Question: Square-root impedance of a porous La₀.₈Sr₀.₂CoO₃₋δ electrode, and its change with pO₂

I am modelling a porous La₀.₈Sr₀.₂CoO₃₋δ electrode on an oxide-ion electrolyte. For a thick electrode the Adler-Lane-Steele model gives

Z = R_chem / √(1 + iωt_chem).

Where does the square root come from, and what replaces it when the layer has a finite thickness L? I can follow a differential equation, but I would like to see the same result come out of a picture in which I can watch the oxygen move. I also want to know how R_chem, t_chem and the depth of the active region shift when I change pO₂.

Answer:

The result for one electrode of thickness L is

Z = R_chem coth(qL/l) / q,  q = √(1 + iωt_chem),

R_chem = (RT/4F²) √( τ / ((1−ε) a c_O² D k) ),
l = √( (1−ε)D / (τak) ),
t_chem = (1−ε) / (γak).

Z is an area-specific impedance, signals vary as exp(+iωt), and q is the root with positive real part. The first derivation below solves a boundary-value problem at one frequency. The second follows a pulse of oxygen in time and then transforms the voltage it causes.

DEFINITIONS AND COMMON GROUND

Let x = 0 be the contact with the electrolyte and x = L the outer face. The porosity is ε, and a is the pore surface area per volume of electrode. The tortuosity factor τ is defined by an effective ionic conductivity (1−ε)σ/τ, where σ is the ionic conductivity of the dense solid. The solid holds c_O moles of oxygen ions per volume of solid.

Let μ be the chemical potential of neutral oxygen atoms in the solid, per mole of O. In equilibrium with the pore gas it equals μ_g = ½μ(O₂). The small deviation is u = μ − μ_g.

Three material coefficients enter:

• D is the conductivity-equivalent diffusion coefficient, defined by σ = 4F²c_O D/(RT).
• k is the matching exchange coefficient: the net amount of O leaving the solid, per pore area and time, is k c_O u/(RT).
• γ = (1/RT) dμ/d ln c_O is the thermodynamic factor.

The premises are these. The signal is small enough for linear laws. Electrons move so easily that their electrochemical potential is uniform in the electrode. The pore gas keeps its composition. Oxide ions cross the contact at x = 0 reversibly, and none leave through x = L. The potential μ is uniform across each strut of the solid, so it depends on x and t alone. Charge is stored through changes in oxygen content, with no double-layer term. The temperature, lattice volume and microstructure are fixed and uniform.

Since O²⁻ is O plus two electrons, μ = μ̃(O²⁻) − 2μ̃(e). With μ̃(e) uniform, the gradient that drives the ions is the gradient of μ. The molar ion flux per area of electrode is therefore

N = −((1−ε)/τ) (c_O D/RT) ∂u/∂x.   (1)

Next, the voltage. Take a reference electrode in equilibrium with the same gas and the same electrolyte, and remove the ohmic drop of the electrolyte. The overpotential η is then fixed by the difference of electron potentials:

−Fη = μ̃(e, working) − μ̃(e, reference).

At the reference, μ̃(O²⁻) = μ_g + 2μ̃(e, reference). Reversible ion transfer at x = 0 gives the working electrode the same μ̃(O²⁻), so

u(0) = 2μ̃(e, reference) − 2μ̃(e, working) = 2Fη.   (2)

Count the current density j as positive when it is anodic, that is, when oxide ions enter the electrode from the electrolyte. Each mole of them carries a charge of magnitude 2F, hence j = 2F N(0) and

Z = η/j = u(0) / (4F² N(0)).   (3)

This is the origin of the factor 4F²: one factor 2F converts potential, the other converts flux. Two identical electrodes in series, in the same gas, contribute 2Z, and the prefactor RT/4F² becomes RT/2F².

ROUTE 1: ONE FREQUENCY, ONE BOUNDARY-VALUE PROBLEM

Step 1. Balance the oxygen in a slice. A change δc in the oxygen concentration of the solid is related to u by the definition of γ:

δc = c_O u/(γRT).

The slice gains oxygen from the divergence of N and loses it through its pore surface:

(1−ε) ∂δc/∂t = −∂N/∂x − a k c_O u/(RT).

Step 2. Insert (1), replace ∂/∂t by iω, and multiply by RT/c_O:

iω ((1−ε)/γ) u = ((1−ε)D/τ) u″ − a k u.

Division by ak turns the coefficients into a squared length and a time:

l² u″ = (1 + iωt_chem) u = q² u.   (4)

The length l is set by competition between transport along the solid and exchange at its surface. The time t_chem is the time in which exchange removes stored oxygen.

Step 3. Solve (4). No ion flux at the outer face means u′(L) = 0, so

u(x) = u(0) cosh(q(L−x)/l) / cosh(qL/l).

At zero frequency and for L much larger than l this is u(0) exp(−x/l). The length l is therefore the depth over which the deviation falls by a factor e, which is why it is called the utilisation length.

Step 4. Find the flux at the contact. The slope there is −u(0)(q/l) tanh(qL/l), and (1) gives

N(0) = ((1−ε)c_O D/(τRT)) (q/l) u(0) tanh(qL/l).

Step 5. Put this into (3):

Z = (RT/4F²) · τl/((1−ε)c_O D) · coth(qL/l)/q.

With the definition of l,

τl/((1−ε)D) = √( τ/((1−ε)akD) ),

so the factor in front is R_chem, and

Z = R_chem coth(qL/l) / q.   (5)

Step 6. Let L/l grow without bound. The real part of q is at least 1 at every frequency, hence coth(qL/l) → 1 and Z → R_chem/√(1 + iωt_chem).

The square root has a simple reading here. The impedance of a thick layer is proportional to the complex decay length l/q, which contains a root because (4) is of second order in x.

ROUTE 2: INJECT A PULSE AND WATCH THE OXYGEN

Now forget about frequency. At t = 0 a very short current pulse pushes M moles of oxygen per electrode area through the contact. The circuit is then open. What voltage remains, and how does it die away?

Step 1. Describe the excess oxygen. Let n = (1−ε)δc be the excess per volume of electrode. Since u = γRT δc/c_O, the flux law (1) becomes

N = −B ∂n/∂x,  B = γD/τ.

The loss per volume is akc_O u/(RT) = γak n/(1−ε) = n/t_chem. The excess thus behaves like a crowd of independent walkers. Each walker spreads with diffusivity B, and each has the same chance dt/t_chem of leaving into the gas during dt, wherever it stands. Survival and position are independent, so n is the product of the two probabilities and M.

Step 2. Find the chance of being at the contact. With the circuit open, no walker crosses x = 0, so this plane reflects. On a half-line, walkers started at a reflecting wall have the density

W(x,t) = exp(−x²/(4Bt)) / √(πBt),

which solves the diffusion equation and integrates to 1 over x > 0. The outer face x = L reflects as well. Repeated reflection in both planes places image sources at x = 2mL for every integer m. At the contact the densities add up to

W_L(0,t) = (1/√(πBt)) [ 1 + 2 Σ exp(−m²L²/(Bt)) ],  m = 1, 2, 3, …

The first term belongs to a layer without end. The others are walkers that have come back from the far side.

Step 3. Convert to voltage. The pulse carried the charge 2FM per area. From (2), η = u(0)/(2F) = γRT n(0,t)/(2F(1−ε)c_O). The voltage per unit of injected charge is

g(t) = (γRT/(4F²(1−ε)c_O)) exp(−t/t_chem) W_L(0,t).   (6)

In a thick layer the voltage therefore falls as exp(−t/t_chem)/√t: the root of time is the thinning of the crowd by diffusion, and the exponential is its loss to the gas.

Step 4. Build an alternating current from pulses. By superposition η(t) is the sum of the responses to all earlier pulses, and for j ∝ exp(iωt) this gives

Z(ω) = ∫₀^∞ g(t) exp(−iωt) dt.

With p = 1/t_chem + iω = q²/t_chem, every term needs the integral

I(b) = ∫₀^∞ exp(−pt − b²/t) / √(πt) dt,  b = mL/√B.

Step 5. Do the integral. Put t = s²:

I(b) = (2/√π) ∫₀^∞ exp(−ps² − b²/s²) ds.

For b = 0 this is a Gaussian integral, I(0) = 1/√p. For b > 0 and real p > 0, differentiate with respect to b, which brings down −2b/s², and then substitute s = b/(v√p). The two terms of the exponent change places, and the remaining factors combine to −2√p. So dI/db = −2√p I, and

I(b) = exp(−2b√p)/√p.

Both sides are analytic for Re p > 0, so the result holds for the complex p needed here.

Step 6. Add the images. Because l² = Bt_chem, the product b√p equals mqL/l. With y = qL/l the geometric series gives

1 + 2 Σ exp(−2my) = 1 + 2/(exp(2y) − 1) = coth y.

Step 7. Collect the factors:

Z = (γRT/(4F²(1−ε)c_O)) √(t_chem/B) · coth(qL/l)/q.

Here √(t_chem/B) = (1/γ) √( (1−ε)τ/(akD) ). The thermodynamic factor cancels, the front becomes R_chem, and (5) is back. For a thick layer the images drop out and Z = R_chem/√(1 + iωt_chem).

READING THE SPECTRUM

High frequency. When ωt_chem → ∞, Z → R_chem/√(iωt_chem), with phase −π/4, for any L > 0. In the pulse picture, the short times that matter here end before the first image arrives.

Thick layer. Write ωt_chem = tan θ. Then −Im Z = R_chem √(cos θ) sin(θ/2), whose maximum obeys tan θ tan(θ/2) = 1, or θ = π/3. The peak lies at ωt_chem = √3 and has the height 0.354 R_chem.

Thin layer. For |q|L/l → 0, coth(qL/l) → l/(qL), so

Z → R_chem (l/L)/(1 + iωt_chem) = (RT/(4F²akc_O L))/(1 + iωt_chem).

The root is gone, D has dropped out, and the spectrum is a semicircle. The whole layer now fills and empties together.

WHAT CHANGES WITH pO₂

This needs a model of how the solid responds to the gas. The following one has the formula La₀.₈Sr₀.₂CoO₃₋δ, but all its parameters are assumed, so the numbers belong to the model. Let p be pO₂ and p₁ a reference pressure. Assume

• δ = δ₁ (p/p₁)^(−α), with vacancy concentration c_v = δ/V_m and c_O = (3−δ)/V_m,
• c_O D = c_v D_v, with a vacancy diffusion coefficient D_v independent of p,
• c_O k = r₀ = r₁ (p/p₁)^β.

For an ideal gas μ_g = ½RT ln p + constant at fixed T. Hence c_O/γ = RT dc_O/dμ = 2 dc_O/d ln p = 2αc_v. Substitution gives

R_chem = (RT/4F²) √( τ/((1−ε)a c_v D_v r₀) ) ∝ p^((α−β)/2),
l = √( (1−ε)c_v D_v/(τa r₀) ) ∝ p^(−(α+β)/2),
t_chem = 2α(1−ε)c_v/(a r₀) ∝ p^(−(α+β)).

With α and β positive, lower pO₂ makes the active region deeper and the response slower. Whether R_chem rises or falls depends on which exponent is larger. In the thin limit the dc resistance goes as p^(−β) instead.

For an example take T = 1000 K and these assumed parameters: ε = 0.3, a = 2 × 10⁴ cm⁻¹, τ = 1.5, L = 50 µm, V_m = 34 cm³/mol, δ₁ = 0.05, D_v = 10⁻⁶ cm²/s, r₁ = 10⁻⁸ mol/(cm² s), α = 0.2 and β = 0.5. At p₁ they correspond to D = 1.69 × 10⁻⁸ cm²/s, k = 1.15 × 10⁻⁷ cm/s and γ = 148. The dc resistance is R_dc = R_chem coth(L/l).

p/p₁ = 1:
R_chem = 0.603 Ω cm², l = 18.5 µm, t_chem = 2.06 s, R_dc = 0.608 Ω cm²

p/p₁ = 0.1:
R_chem = 0.851 Ω cm², l = 41.5 µm, t_chem = 10.3 s, R_dc = 1.02 Ω cm²

p/p₁ = 0.01:
R_chem = 1.20 Ω cm², l = 92.8 µm, t_chem = 51.7 s, R_dc = 2.44 Ω cm²

At p₁ the utilisation length is shorter than the layer; at the lowest pressure it is longer. The same electrode has moved from the thick towards the thin regime, and the thick-layer formula would give a dc resistance too small by the factor coth(L/l) = 2.03 there.

As pO₂ falls, the dc resistance bends away from the thick-layer value R_chem and approaches the thin-layer limit R_chem l/L. The curves show all three against p/p₁ for L = 50 µm and T = 1000 K, with the other assumed parameters of the example held fixed. The two limits cross where l = L, at p/p₁ = 0.059.

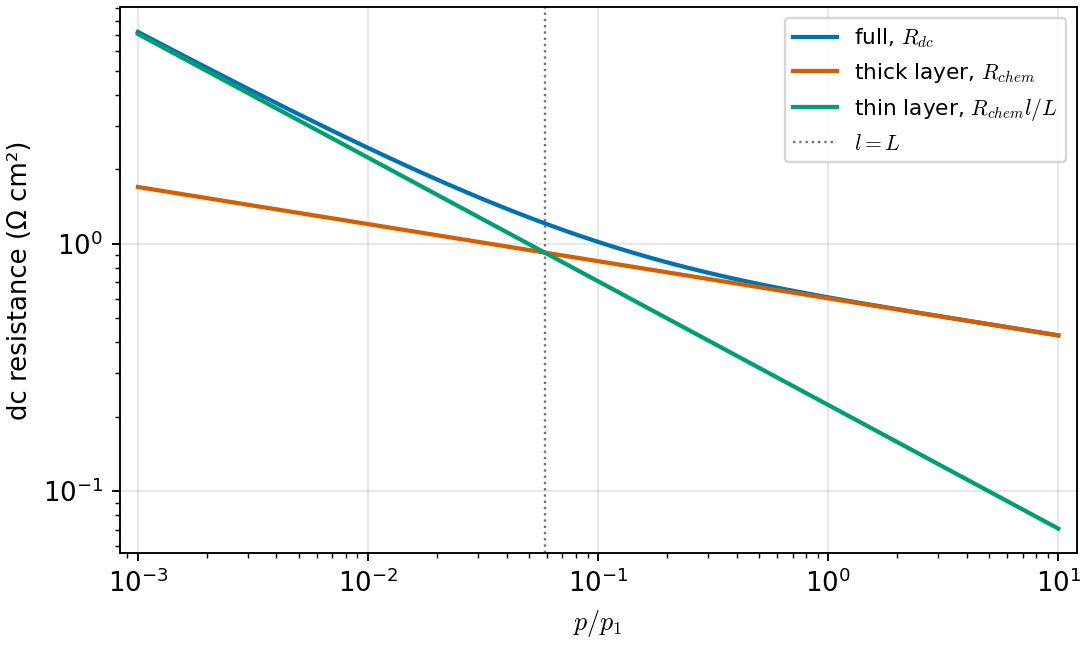

At p₁ and a frequency of 0.1 Hz, equation (5) gives Re Z = 0.421 Ω cm² and −Im Z = 0.207 Ω cm².

WHAT EACH ROUTE ASSUMES

Both routes use the premises listed at the start: linear transport and exchange, uniform electron potential, fixed pore gas, reversible ion transfer at the electrolyte, a closed outer face, uniform coefficients, and storage by oxygen content alone. They share the physical laws and differ in the method.

Route 1 further assumes a sinusoidal steady state, in which every quantity has settled to the frequency ω. At ω = 0 the storage term disappears from the balance, so the dc resistance follows without any knowledge of γ.

Route 2 further assumes that the electrode is in equilibrium before the first pulse. That responses add, and that each depends on the time since its pulse, follows from the shared linear laws with fixed coefficients. Route 2 needs a finite, positive γ even for the dc result, because it follows stored oxygen; γ then cancels in R_chem. It also uses the uniform loss rate directly: that is what lets survival factor out of the walk.

So the same root arises twice: in Route 1 from the complex decay length l/q of an alternating signal, and in Route 2 from the 1/√t thinning of a diffusing pulse.